# Choosing a one-term oxidation law

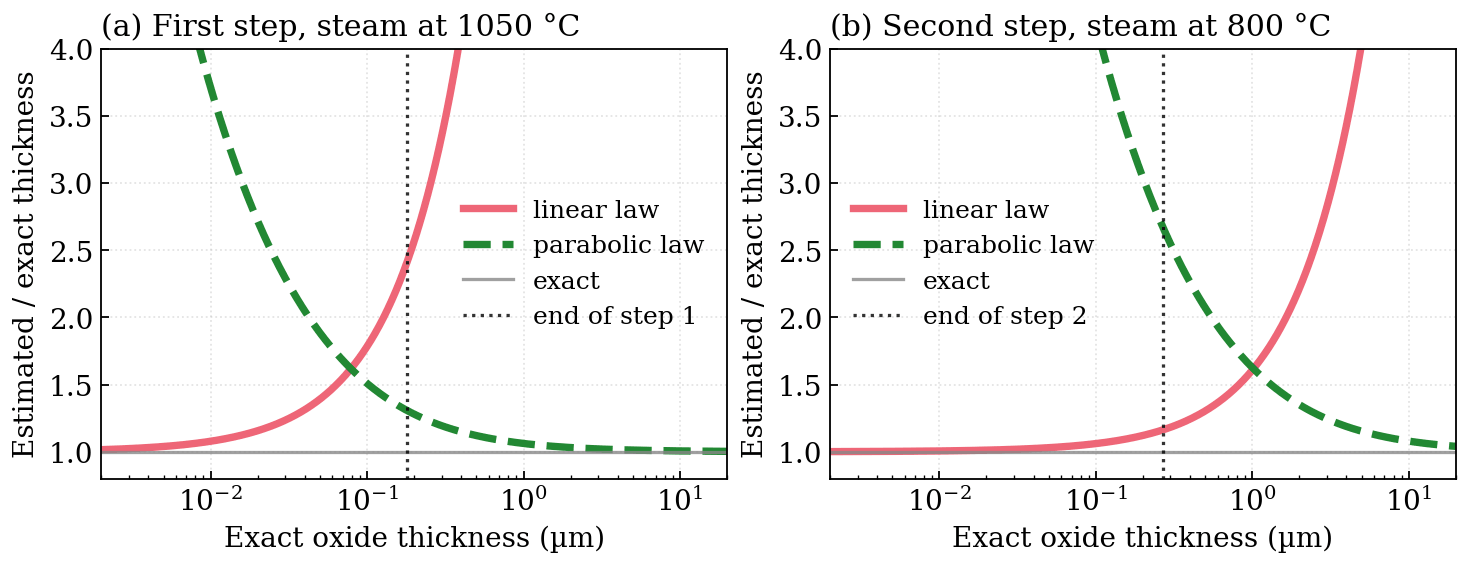

**Exercise.** A Deal–Grove calculation for silicon in steam, with typical rate constants, obeys $x^2 + Ax = Bt$. Here $x$ is the oxide thickness, $B$ and $A$ depend on temperature, and $t$ includes the time equivalent to oxide already present. You may keep one term: linear, $x = (B/A)t$, or parabolic, $x = \sqrt{Bt}$.

1. Which law would you keep at the end of each step?
2. Find $A$ at both temperatures from the crossings alone, and use it to explain your choices.

**Solution.**

1. Both laws overestimate, so the lower curve at the dotted line wins: parabolic in (a), linear in (b).

2. With $u = x/A$, the plotted ratios are $1+u$ (linear) and $\sqrt{1+1/u}$ (parabolic). They are equal when $u(1+u)=1$, so $u = 0.618$ at any temperature. This is why both crossings sit at the same height.

The crossings lie near 0.08 and 1.0 µm, giving

$$A \approx \frac{0.08}{0.618} \approx 0.13\ \text{µm}, \qquad A \approx \frac{1.0}{0.618} \approx 1.6\ \text{µm}.$$

The oxide is thicker after step 2, but $A$ has grown about twelvefold, so $x/A$ has fallen below 0.618. Cooling slows the interface reaction (2.04 eV) more than diffusion through the oxide (0.788 eV), and the reaction becomes the main limit.

Run time: the run behind this took 0.23 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
